# Where does the straight-line continuation of the depletion capacitance come from?

**Question**

I am setting up a compact model of a linearly graded silicon junction. Its depletion capacitance is

$$C=C_{J0}\,(1-V/V_J)^{-M},\qquad M=1/3,$$

which blows up at $V=V_J$. For $V>F_CV_J$ I am told to use instead

$$C_{\rm lin}=C_{J0}\,(1-F_C)^{-1-M}\left[1-F_C(1+M)+M\frac{V}{V_J}\right].$$

Where do the exponent $-1-M$ and the bracket come from? Can this be worked out for the simplest junction, with numbers, and what does it do to the stored charge?

**Answer**

The replacement is the tangent to the power law at $V=F_CV_J$. We can construct it from the electrostatics of the graded junction and then compare with general $M$.

### The smallest model

Take a one-dimensional junction of area $A$ and permittivity $\varepsilon$, with fully ionised dopants of net density $N_D-N_A=ax$, where $a>0$. Let $q$ be the elementary charge and $V>0$ forward bias. The premises are:

- The layer $|x|<W/2$ has no mobile carriers, and the material outside it is neutral and field-free.
- The potential drop across the layer is $V_J-V$, with $V_J>0$ independent of bias.
- The response is quasi-static, and the charge counted is the depletion charge.

Gauss's law, $dE/dx=qax/\varepsilon$, with $E(\pm W/2)=0$ gives

$$E(x)=\frac{qa}{2\varepsilon}\left(x^2-\frac{W^2}{4}\right),\qquad V_J-V=-\int_{-W/2}^{W/2}E\,dx=\frac{qaW^3}{12\varepsilon}.$$

Hence

$$W=W_0\left(1-\frac{V}{V_J}\right)^{1/3},\qquad W_0=\left(\frac{12\varepsilon V_J}{qa}\right)^{1/3}.$$

The n side of the layer holds the charge $qaAW^2/8$. Forward bias shrinks the layer, so the charge delivered to the p terminal, counted from zero bias, is $Q=qaA(W_0^2-W^2)/8$. Using $dW/dV=-4\varepsilon/(qaW^2)$,

$$C=\frac{dQ}{dV}=\frac{\varepsilon A}{W},\qquad \frac{dC}{dV}=\frac{4\varepsilon^2A}{qaW^4}.$$

This is your power law, with $M=1/3$ and $C_{J0}=\varepsilon A/W_0$. It diverges because the width shrinks to zero at $V_J$. Above $V_J$ the model has no solution with positive width.

### Continuing it

Choose a joining voltage $V_F=F_CV_J$ with $0<F_C<1$, and require the capacitance and its slope to be continuous there. A constant cannot match the nonzero slope, so the polynomial of lowest degree that meets both conditions is a straight line.

At $V_F$ the width is $W_0(1-F_C)^{1/3}$. With $qaW_0^3=12\varepsilon V_J$, the value and slope are

$$C_F=C_{J0}(1-F_C)^{-1/3},\qquad S_F=\frac{C_{J0}}{3V_J}(1-F_C)^{-4/3}.$$

The line $C_F+S_F(V-V_F)$ is therefore

$$C_{\rm lin}=C_{J0}(1-F_C)^{-4/3}\left[1-\frac43F_C+\frac{V}{3V_J}\right].\tag{1}$$

### Comparison with general M

For $0<M<1$, the power law and its derivative at $V_F$ give

$$C_F=C_{J0}(1-F_C)^{-M},\qquad S_F=\frac{MC_{J0}}{V_J}(1-F_C)^{-1-M}.$$

The exponent $-1-M$ thus comes from the slope. Factoring it out of $C_F+S_F(V-V_F)$ leaves the bracket $(1-F_C)+M(V/V_J-F_C)$, so

$$\boxed{C_{\rm lin}=C_{J0}(1-F_C)^{-1-M}\left[1-F_C(1+M)+M\frac{V}{V_J}\right]}\tag{2}$$

Setting $M=1/3$ reproduces (1) term by term.

The line starts at a positive value and has a finite positive slope, so it is positive and finite at every finite $V\ge V_F$. At the former singularity,

$$C_{\rm lin}(V_J)=(1+M)\,C_F,$$

which is $4/3$ of the joining value for the graded junction, whatever $F_C$ you choose.

The smoothness ends at the first derivative: at $V_F$, $d^2C/dV^2$ drops from $M(1+M)C_{J0}(1-F_C)^{-2-M}/V_J^2$ to zero. The power law is convex, so its tangent lies below it throughout $V_F<V<V_J$.

### The stored charge

Integrating the joined capacitance from zero bias gives

$$Q(V)=\begin{cases}\dfrac{C_{J0}V_J}{1-M}\left[1-(1-V/V_J)^{1-M}\right],&V\le V_F,\\[2ex] Q(V_F)+C_F(V-V_F)+\tfrac12S_F(V-V_F)^2,&V>V_F.\end{cases}$$

This charge has two continuous derivatives. The unmodified power law has the finite limiting charge $C_{J0}V_J/(1-M)$ as $V\to V_J$. For $M=1/3$ that equals $qaAW_0^2/8$, the whole charge on one side of the zero-bias layer. At $V_J$ the continued charge falls short of this limit by

$$\Delta Q=\frac{M(1+M)}{2(1-M)}\,(1-F_C)^{1-M}\,C_{J0}V_J.$$

### Numbers

For silicon take $\varepsilon/\varepsilon_0$ = 11.7 (compiled value at 300 K, Ioffe Institute). The assumed model parameters are $a$ = 10²² cm⁻⁴, $A$ = 100 µm², $V_J$ = 0.8 V and $F_C$ = 0.5, so the following results belong to this model.

They give $W_0$ = 184 nm and $C_{J0}$ = 56.4 fF. The joint lies at 0.400 V, with slope $S_F$ = 59.2 fF/V. For $F_C=1/2$, equation (1) reduces to

$$C_{\rm lin}=\frac{2^{4/3}}{3}\,C_{J0}\left(1+\frac{V}{V_J}\right).$$

| $V/V_J$ | Power-law $C$ (fF) | Continued $C$ (fF) | Continued $Q$ (fC) |
|---|---|---|---|
| 1/2 | 71.0 | 71.0 | 25.0 |
| 3/4 | 89.5 | 82.9 | 40.4 |
| 9/10 | 121 | 90.0 | 50.8 |
| 1 | diverges | 94.7 | 58.2 |
| 5/4 | no solution | 107 | 78.3 |

At $V_J$ the continuation replaces the divergence by 1.68 times $C_{J0}$. It stores 9.47 fC less than the power-law limit of 67.6 fC, a reduction of 14.0 %.

The power law touches its tangent at the joint and then climbs ever more steeply as $V$ approaches $V_J$, while the line rises only to 94.7 fF. Both are plotted against $V/V_J$ up to just below the divergence, for $M=1/3$, $F_C$ = 0.5 and $C_{J0}$ = 56.4 fF; the compact model follows the power law to the left of the joint and the line to the right. The area between the two, taken from the joint all the way to $V_J$, is $\Delta Q/V_J$.

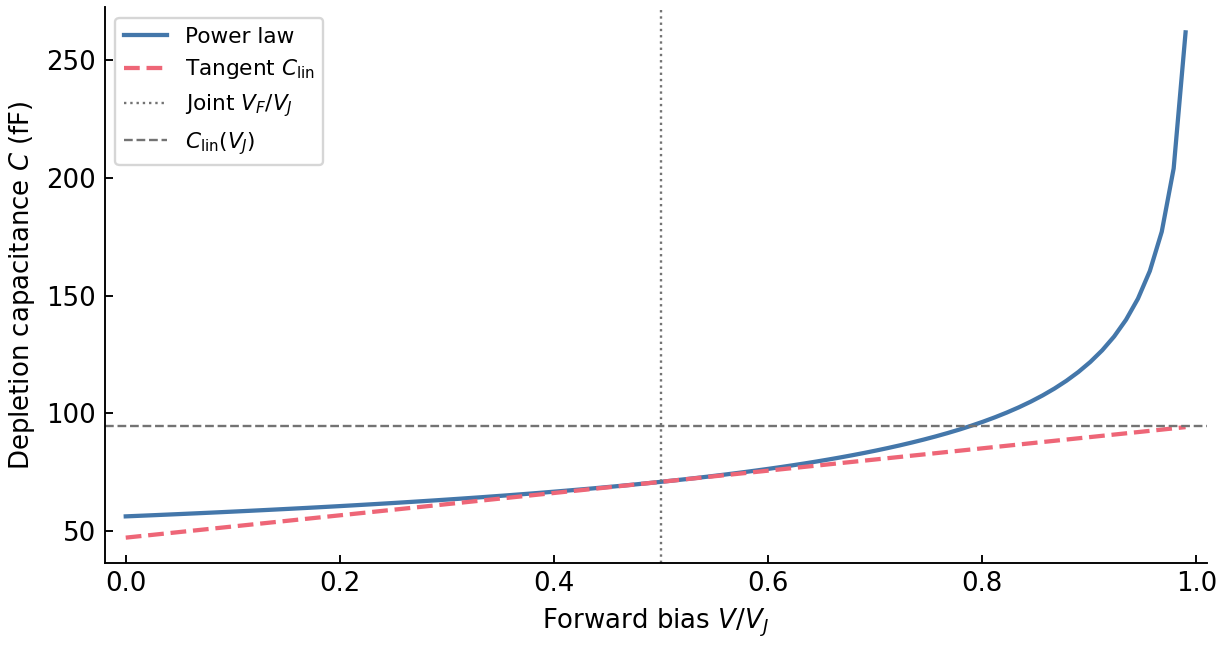

